# Stripe instability of a PbTiO₃ film between thick SrTiO₃ layers

## Problem

A PbTiO₃ film of thickness $t_F$ fills $-t_F/2<z<t_F/2$. SrTiO₃ fills the half-spaces above and below it. There is no free charge. The polarisation $P$ of the soft mode points along $z$ and varies with $x$ and $z$. Its free energy per volume is

$$f=\frac a2P^2+\frac b4P^4+\frac g2\left(\frac{\partial P}{\partial x}\right)^2,\qquad a<0,\quad g>0 .$$

In SI units the displacement in the film is $D_x=\varepsilon_0\varepsilon_xE_x$ and $D_z=\varepsilon_0\varepsilon_zE_z+P$. In SrTiO₃ it is $\mathbf D=\varepsilon_0\varepsilon_d\mathbf E$. The field energy is added to $f$.

**Data**

| Quantity | Value | Origin |
|---|---|---|
| film thickness $t_F$ | 20 nm | given |
| gradient coefficient $g$ | 10⁻¹⁰ J m³/C² | assumed |
| in-plane relative permittivity $\varepsilon_x$ of the film | 300 | assumed |
| background relative permittivity $\varepsilon_z$ of the film | 6.25 | set equal to the mean high-frequency constant of PbTiO₃ (compiled value, He 2017) |
| relative permittivity $\varepsilon_d$ of SrTiO₃ | 310 | static, room temperature (compiled value, Hong 2013) |
| lattice constant of PbTiO₃ along $x$ | 3.904 Å | 300 K (compiled value, Wikipedia) |
| magnitude $\lvert a\rvert$ in part (c) | 5.5 × 10⁷ J m/C² | assumed |

The numerical results belong to the model stack defined by these data.

**(a)** Find the condition that fixes the value $a_c$ of $\lvert a\rvert$ at which the unpolarised state loses stability against small stripes.

**(b)** Derive the thick-film formula for $a_c$ and for the wavevector, with its conditions.

**(c)** Calculate $a_c$ and the stripe width for the film. Is the unpolarised state stable at the assumed $\lvert a\rvert$?

**(d)** Repeat the calculation of $a_c$ for films of 10 nm and 100 nm.

**(e)** While the unpolarised film is stable, its capacitance per area for a uniform small signal is negative. Find the bound that the stripe instability sets on its magnitude.

## Solution

### (a) Stability condition

**Energy of a small stripe pattern.** Take $P=p(z)\cos kx$. To second order in $P$ the term with $b$ drops out, so the result holds for either sign of $b$.

Since $\nabla\cdot\mathbf D=0$ and $\mathbf E=-\nabla\varphi$, the integral of $\mathbf D\cdot\mathbf E$ over one period in $x$ and all $z$ vanishes. The field energy therefore equals

$$W_{\rm field}=-\frac12\int_{\rm film}PE_z\,dV .$$

The field is a linear, symmetric function of the polarisation. The pattern can thus be resolved into orthogonal modes with

$$E_z=-\lambda P .$$

Averaged over a period, the gradient term contributes $gk^2P^2/2$. The energy of one mode is

$$W=\frac12\left(a+gk^2+\lambda\right)\int_{\rm film}P^2\,dV .$$

The unpolarised state is stable as long as the bracket is positive for each mode and each $k$. With $\lambda(k)$ denoting the lowest eigenvalue at wavevector $k$, the threshold is

$$a_c=\min_k\left[gk^2+\lambda(k)\right].$$

**The modes.** The field energy is positive for a nonzero mode, so $\lambda>0$. In the film

$$D_z=\varepsilon_0\varepsilon_zE_z-\frac{E_z}{\lambda}=-\chi E_z,\qquad \chi=\frac1\lambda-\varepsilon_0\varepsilon_z .$$

The vanishing integral of $\mathbf D\cdot\mathbf E$ now reads

$$\chi\int_{\rm film}E_z^2\,dV=\varepsilon_0\varepsilon_x\int_{\rm film}E_x^2\,dV+\varepsilon_0\varepsilon_d\int_{\rm outside}E^2\,dV .$$

The right side is positive, hence $\chi>0$. With $\varphi=u(z)\cos kx$, the equation $\nabla\cdot\mathbf D=0$ becomes

$$\chi u''=-\varepsilon_0\varepsilon_xk^2u .$$

Its solutions oscillate with a wavenumber $q$ along $z$:

$$q^2=\frac{\varepsilon_0\varepsilon_xk^2}{\chi},\qquad \frac1\lambda=\varepsilon_0\varepsilon_z+\frac{\varepsilon_0\varepsilon_xk^2}{q^2}.$$

The lowest $\lambda$ belongs to the smallest allowed $q$.

**Matching to SrTiO₃.** Outside the film the potential decays as $e^{-k\lvert z\rvert}$. Continuity of $\varphi$ and $D_z$ at $z=t_F/2$ gives

$$\chi u'=\varepsilon_0\varepsilon_dk\,u .$$

Set $\theta=qt_F/2$ and use $\chi q=\varepsilon_0\varepsilon_xk^2/q$. The two parities then require

$$u=\sin qz:\quad \theta\tan\theta=\frac{\varepsilon_xkt_F}{2\varepsilon_d},$$

$$u=\cos qz:\quad \theta\cot\theta=-\frac{\varepsilon_xkt_F}{2\varepsilon_d}.$$

The first condition has one root in $0<\theta<\pi/2$. The second has no root there, because its left side is positive in that interval. The lowest mode is therefore $u=\sin qz$. Its polarisation is proportional to $\cos qz$ and keeps one sign through the thickness.

**Threshold in one variable.** Solve the matching condition for $k$:

$$k=\frac{2\varepsilon_d}{\varepsilon_xt_F}\,\theta\tan\theta .$$

Since $k/q=(\varepsilon_d/\varepsilon_x)\tan\theta$, the eigenvalue is

$$\lambda=\frac{1}{\varepsilon_0\left[\varepsilon_z+(\varepsilon_d^2/\varepsilon_x)\tan^2\theta\right]} .$$

The quantity to be minimised is

$$A(\theta)=\frac{4g\varepsilon_d^2}{\varepsilon_x^2t_F^2}\,\theta^2\tan^2\theta+\frac{1}{\varepsilon_0\left[\varepsilon_z+(\varepsilon_d^2/\varepsilon_x)\tan^2\theta\right]} .$$

Let $s=\tan^2\theta$. The second term is convex in $s$. The first is proportional to $s\theta^2$, for which

$$\frac{d^2(s\theta^2)}{ds^2}=\frac{\theta(3+s)}{2\sqrt s\,(1+s)^2}+\frac{1}{2(1+s)^2}>0 .$$

Thus $A$ is convex in $s$ and has at most one minimum. Setting $dA/ds=0$ gives

$$\boxed{\frac{4g\varepsilon_0}{\varepsilon_xt_F^2}\left(\theta^2+\theta\sin\theta\cos\theta\right)\left(\varepsilon_z+\frac{\varepsilon_d^2}{\varepsilon_x}\tan^2\theta\right)^2=1}$$

The left side is zero at $\theta=0$ and diverges at $\theta=\pi/2$, so a root exists between them. The threshold is $a_c=A(\theta)$ at this root. The corresponding $k$ is nonzero: the first unstable mode is a stripe pattern.

### (b) Thick-film formula

At any $k>0$ we have $\theta<\pi/2$ and $\varepsilon_z>0$. Therefore

$$\lambda(k)<\frac{4\theta^2}{\varepsilon_0\varepsilon_xk^2t_F^2}<\frac{\pi^2}{\varepsilon_0\varepsilon_xk^2t_F^2}.$$

Replacing $\lambda$ by the last expression gives

$$A_\infty(k)=gk^2+\frac{\pi^2}{\varepsilon_0\varepsilon_xk^2t_F^2}.$$

The product of the two terms does not depend on $k$. Their sum is smallest when they are equal:

$$k_\infty^2=\frac{\pi}{t_F\sqrt{g\varepsilon_0\varepsilon_x}},\qquad \boxed{a_\infty=\frac{2\pi}{t_F}\sqrt{\frac{g}{\varepsilon_0\varepsilon_x}}}$$

Because $A(k)<A_\infty(k)$ at each $k>0$, the threshold obeys $a_c<a_\infty$.

The replacement requires $\theta$ close to $\pi/2$ and a small background term. These conditions are

$$\frac{\varepsilon_xk_\infty t_F}{2\varepsilon_d}\gg1,\qquad \frac{\varepsilon_xk_\infty^2t_F^2}{\pi^2}\gg\varepsilon_z .$$

The first condition compares $k_\infty t_F$ with $2\varepsilon_d/\varepsilon_x$, so the permittivity of the surrounding layers enters it. With fixed material parameters, $k_\infty t_F$ grows as $\sqrt{t_F}$. Both conditions are then met as $t_F\to\infty$, and $a_c/a_\infty\to1$.

### (c) The film of 20 nm

**Thick-film values.** The length in the formula for $k_\infty$ is

$\sqrt{g\varepsilon_0\varepsilon_x}$ = 0.515 nm,

because $g\varepsilon_0$ has the unit (J m³/C²)(C²/(J m)) = m². Hence

$k_\infty$ = 0.552 nm⁻¹ and $k_\infty t_F$ = 11.0.

The root $\sqrt{g/(\varepsilon_0\varepsilon_x)}$ has the unit J m²/C². Division by $t_F$ gives

$a_\infty$ = 6.10 × 10⁷ J m/C².

The parameter in the first condition is

$\varepsilon_xk_\infty t_F/(2\varepsilon_d)$ = 5.34.

The finite value of this parameter is taken into account by solving the condition of part (a).

**Threshold with the SrTiO₃ layers.** The dimensionless prefactor is

$4g\varepsilon_0/(\varepsilon_xt_F^2)$ = 2.95 × 10⁻⁸.

The root of the boxed condition in part (a) is

$\theta$ = 1.298 rad.

It gives the wavevector

$k_c=2\varepsilon_d\theta\tan\theta/(\varepsilon_xt_F)$ = 0.479 nm⁻¹.

The two contributions to the threshold are

- gradient energy: $gk_c^2$ = 2.30 × 10⁷ J m/C²;
- depolarising field: $\lambda(k_c)$ = 2.76 × 10⁷ J m/C².

Their sum is

**$a_c$ = 5.05 × 10⁷ J m/C².**

The ratio to the thick-film value is $a_c/a_\infty$ = 0.829.

**Stripe width.** One stripe of a given sign occupies half a period:

$\pi/k_c$ = 6.56 nm.

This is 16.8 lattice constants of PbTiO₃ along $x$.

**Decision.** The assumed coefficient $\lvert a\rvert$ = 5.5 × 10⁷ J m/C² lies above $a_c$. At $k=k_c$ the bracket in the mode energy is

$a+gk_c^2+\lambda(k_c)$ = −4.46 × 10⁶ J m/C².

It is negative, so **the unpolarised state is unstable** and stripes lower its energy. The same coefficient lies below $a_\infty$. Using $a_\infty$ as the threshold would therefore give the opposite decision for this film.

### (d) Dependence on thickness

The same root condition gives the following values.

| $t_F$ (nm) | $k_c$ (nm⁻¹) | $a_c$ (J m/C²) | $a_\infty$ (J m/C²) | $a_c/a_\infty$ |
|---:|---:|---:|---:|---:|
| 10 | 0.641 | 9.38 × 10⁷ | 1.22 × 10⁸ | 0.770 |
| 20 | 0.479 | 5.05 × 10⁷ | 6.10 × 10⁷ | 0.829 |
| 100 | 0.232 | 1.12 × 10⁷ | 1.22 × 10⁷ | 0.919 |

At fixed $\theta$, $A(\theta)$ decreases when $t_F$ increases. Its minimum therefore decreases as well: a thinner film has a higher threshold.

At the assumed $\lvert a\rvert$ of part (c), the film of 10 nm has a stable unpolarised state. The film of 100 nm does not.

The threshold value of $\lvert a\rvert$ is plotted against $t_F$, from the full condition and from the thick-film formula, with $g$ = 10⁻¹⁰ J m³/C², $\varepsilon_x$ = 300, $\varepsilon_z$ = 6.25 and $\varepsilon_d$ = 310 held fixed. The curve of $a_c$ lies below that of $a_\infty$ and approaches it in ratio as the film gets thicker. The horizontal line at the assumed $\lvert a\rvert$ = 5.5 × 10⁷ J m/C² meets $a_c$ at a smaller thickness than $a_\infty$; between the two crossings the thick-film formula wrongly predicts a stable unpolarised state.

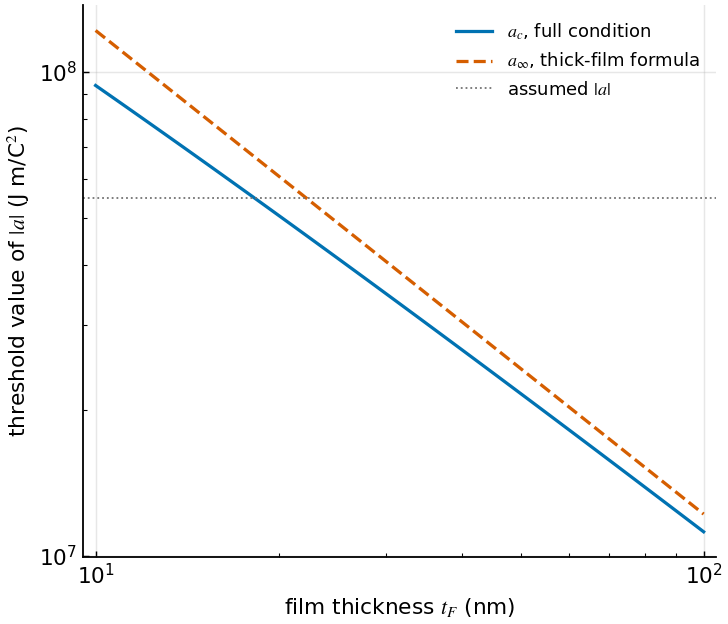

### (e) Bound on the negative capacitance

For a uniform small signal in the unpolarised film, $E_z=aP=-\lvert a\rvert P$. Hence

$$D_z=\varepsilon_0\varepsilon_zE_z+P=-\left(\frac{1}{\lvert a\rvert}-\varepsilon_0\varepsilon_z\right)E_z .$$

The capacitance per area of the film is

$$C_F=\frac{D_z}{E_zt_F}=-\frac{1}{t_F}\left(\frac1{\lvert a\rvert}-\varepsilon_0\varepsilon_z\right).$$

The function $A(\theta)$ starts at $1/(\varepsilon_0\varepsilon_z)$ and has its minimum at $\theta>0$. Thus $a_c<1/(\varepsilon_0\varepsilon_z)$, and $C_F$ is negative for each $\lvert a\rvert<a_c$.

The magnitude of $C_F$ decreases as $\lvert a\rvert$ rises. Stability requires $\lvert a\rvert<a_c$, which gives

$$\lvert C_F\rvert>\frac1{t_F}\left(\frac1{a_c}-\varepsilon_0\varepsilon_z\right).$$

The unit of $1/(a_ct_F)$ is C²/(J m²) = F/m². For the film of 20 nm the bound is

**$\lvert C_F\rvert$ > 0.987 F/m².**

A smaller magnitude of negative capacitance in this film would require $\lvert a\rvert\ge a_c$, where the uniform unpolarised state is no longer stable against stripes.